# Does a hotter latch fail less often?

**Student:** My synchroniser has 1 fF on each latch node at 300 K. Thermal noise pushes a balanced latch off its balance point. So more noise should mean fewer failures, right?

**Lecturer:** Let's make that a prediction exercise. Starting from your circuit, we change one thing at a time:

1. the temperature rises to 400 K;
2. the node capacitance rises to 2 fF;
3. the initial latch voltages are confined to ±1 mV around balance;
4. they are confined to ±1 mV around an offset of 6 mV.

For each, which way does the failure probability move, and how far? We need a model first. Let $v$ be the voltage difference between the nodes, with $v=0$ the separatrix between the two decisions. I take the latch as linear:

$$C\,\dot v = g\,v + i(t),\qquad \tau=\frac{C}{g}.$$

The net transconductance is an assumed 50 µA/V, so $\tau$ is 20 ps. The solution is

$$v(t)=e^{t/\tau}\,[v_0+N(t)],\qquad N(t)=\frac1C\int_0^t e^{-t'/\tau}\,i(t')\,dt'.$$

**Student:** So all the noise up to time $t$ acts like one shift of the initial voltage?

**Lecturer:** Yes, and late kicks count less, because of the factor $e^{-t'/\tau}$. Each node has independent, zero-mean, Gaussian white noise current with correlation $2k_BTG\,\delta(t-t')$. The difference of the two currents has twice that, so

$$s^2=\langle N^2\rangle=\frac{4k_BTG}{C^2}\int_0^t e^{-2t'/\tau}dt'=\frac{2\kappa k_BT}{C}\left(1-e^{-2t/\tau}\right),\qquad \kappa=\frac Gg.$$

With an assumed $\kappa$ of 1, and the latch read after an assumed 800 ps, the equivalent noise voltage $s$ is 2.88 mV.

**Student:** And what counts as a failure?

**Lecturer:** At the reading time, $|v(t)|<V_r$, with $V_r$ an assumed 100 mV. Equivalently,

$$|v_0+N|<a,\qquad a=V_r\,e^{-t/\tau}.$$

Data edges arrive at random clock phases. Those in an assumed window $T_w$ of 5 ps give $v_0$ a uniform density between $-W$ and $W$, with $W$ an assumed 20 mV. Edges outside the window are taken to cause no failure.

## The sliding target

**Student:** Now add noise. Latches near balance get kicked away. I still say that helps.

**Lecturer:** Fix one value of the noise, $N=n$. Which initial voltages fail?

**Student:** Those between $-n-a$ and $-n+a$. Oh. The interval has moved, but its length is still $2a$.

**Lecturer:** And on a flat density, a moved interval of the same length catches the same probability. Some latches are kicked off balance, and equally many are kicked onto it. Since the noise is independent of $v_0$, we can average over $n$:

$$P=\frac{2a}{2W}=\frac{V_r}{W}\,e^{-t/\tau}.$$

**Student:** Unless the interval slides past the end of the range.

**Lecturer:** Fair. That requires $|n|>W-a$. So the true $P$ lies between $(1-\varepsilon)\,a/W$ and $a/W$, where

$$\varepsilon=\operatorname{erfc}\!\left(\frac{W-a}{\sqrt2\,s}\right).$$

Here $\varepsilon$ is 3.7 × 10⁻¹². With clock frequency $f_c$ and data edge rate $f_d$, window events occur at the rate $f_cf_dT_w$. Up to that correction, the mean time between failures is

$$\mathrm{MTBF}=\frac{W\,e^{t/\tau}}{f_c\,f_d\,T_w\,V_r}.$$

There is no $s$ in it. For an assumed 1 GHz clock and an assumed 100 MHz edge rate, it gives 9.42 × 10¹⁰ s.

## Change 1: a hotter latch

**Lecturer:** Temperature goes to 400 K, with $g$, $\kappa$, $W$ and $V_r$ held fixed. Reason first.

**Student:** The target slides further, but it stays on the flat part. So no change, although I don't like it.

**Lecturer:** Now calculate. The noise voltage grows by a factor of 1.15, to 3.32 mV. The correction $\varepsilon$ becomes 1.8 × 10⁻⁹. The MTBF therefore stays between the formula's value, 9.42 × 10¹⁰ s, and that value divided by $1-\varepsilon$.

## Change 2: more capacitance

**Student:** Then doubling the capacitance does nothing either. It halves the noise variance, and noise doesn't matter.

**Lecturer:** Where else does $C$ appear?

**Student:** In $\tau=C/g$. With $g$ fixed, $\tau$ doubles, so the latch has half as many time constants to decide. The MTBF must fall, exponentially.

**Lecturer:** By what factor?

**Student:** The exponent drops from $t/\tau$ to $t/(2\tau)$, so

$$\frac{\mathrm{MTBF}_{\text{new}}}{\mathrm{MTBF}_{\text{old}}}=e^{-t/(2\tau)}.$$

That is 2.06 × 10⁻⁹. The MTBF drops to 194 s. A quieter latch, and a far worse synchroniser!

**Lecturer:** The damage comes through $\tau$. The lower noise neither causes it nor repairs it.

## Change 3: a narrow range around balance

**Lecturer:** Back to 1 fF and 300 K. Now $v_0$ is uniform within $\pm w$, with $w$ equal to 1 mV. Compare the failure probability per window event with the original one.

**Student:** The density at balance is 20 times higher, so failures per event rise by that factor.

**Lecturer:** Is the range still wide compared with $s$?

**Student:** No, $w$ is smaller than $s$. The target often slides right out of the range, and those events can't fail. So here noise does help: failures rise, but by less.

**Lecturer:** You can even cap the rise. The density of $v_0+N$ is an average of Gaussians of width $s$, so it can't exceed their peak, $1/(\sqrt{2\pi}\,s)$. Compared with the original $1/(2W)$, that is a factor of 5.54. For the calculation, $a/s$ is 1.5 × 10⁻¹⁶, so we keep the leading term in it, $P=2a\,f(0)$, where $f$ is the density of $v_0+N$:

$$f(0)=\frac1{2w}\int_{-w}^{w}\frac{e^{-x^2/2s^2}}{\sqrt{2\pi}\,s}\,dx=\frac{1}{2w}\operatorname{erf}\!\left(\frac{w}{\sqrt2\,s}\right).$$

The failure probability per event rises by a factor of 5.43. Noise has cut it to 0.272 of its noise-free value.

## Change 4: a narrow range off balance

**Student:** So when the flatness goes, noise is on my side.

**Lecturer:** Try change 4 before you celebrate. The range is centred on $m$, equal to 6 mV.

**Student:** Without noise, every latch starts further than $a$ from zero and resolves in time. The failure probability is zero, and noise can only raise it. Fine, here it hurts.

**Lecturer:** And compared with the original circuit? Estimate first.

**Student:** Take the peak factor from before and multiply by $e^{-m^2/2s^2}$, because balance now sits out on the Gaussian's tail. I get 0.63, so fewer failures per event than originally.

**Lecturer:** The integral over the shifted range gives

$$f(0)=\frac1{4w}\left[\operatorname{erf}\!\left(\frac{m+w}{\sqrt2\,s}\right)-\operatorname{erf}\!\left(\frac{m-w}{\sqrt2\,s}\right)\right],$$

which is 0.673 times the original density. Your sign was right, and your estimate is within a tenth of the result.

**Student:** So noise leaves the rate alone on a wide flat density, lowers it on the narrow centred one, and raises it from zero on the narrow offset one.

**Lecturer:** In this model, yes. What decides is the density of $v_0+N$ at the separatrix. If noise leaves that unchanged, it leaves the MTBF unchanged at fixed $\tau$.

Changes 3 and 4 are drawn here beside the original wide range: the density of $v_0+N$ at the separatrix, divided by the original $1/(2W)$, against the noise voltage $s$. The ranges are held at $W$ equal to 20 mV, $w$ equal to 1 mV and $m$ equal to 6 mV. As $s$ grows, the wide range's curve stays level, the narrow centred one falls, and the narrow offset one climbs until it crosses the level curve.

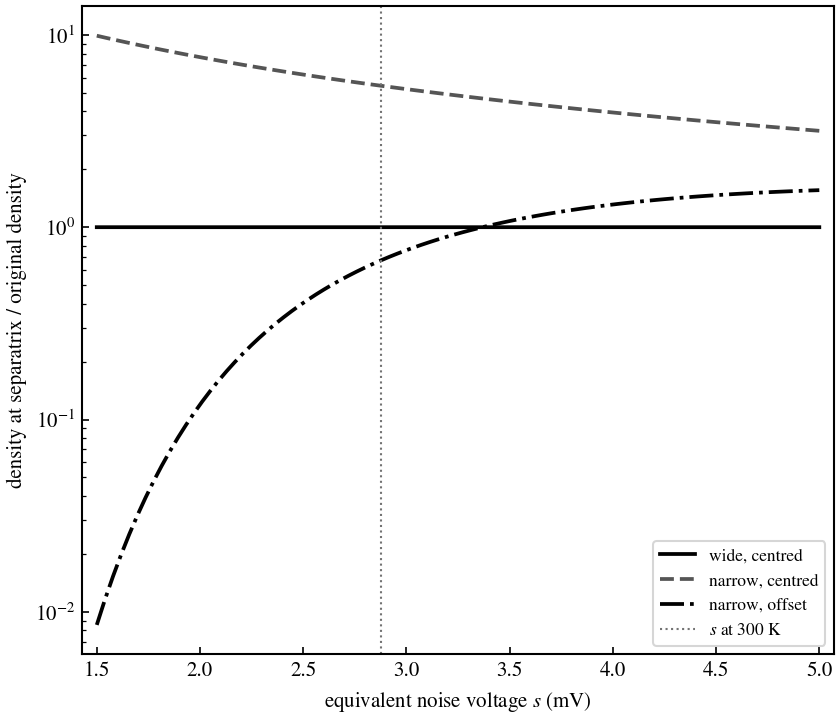

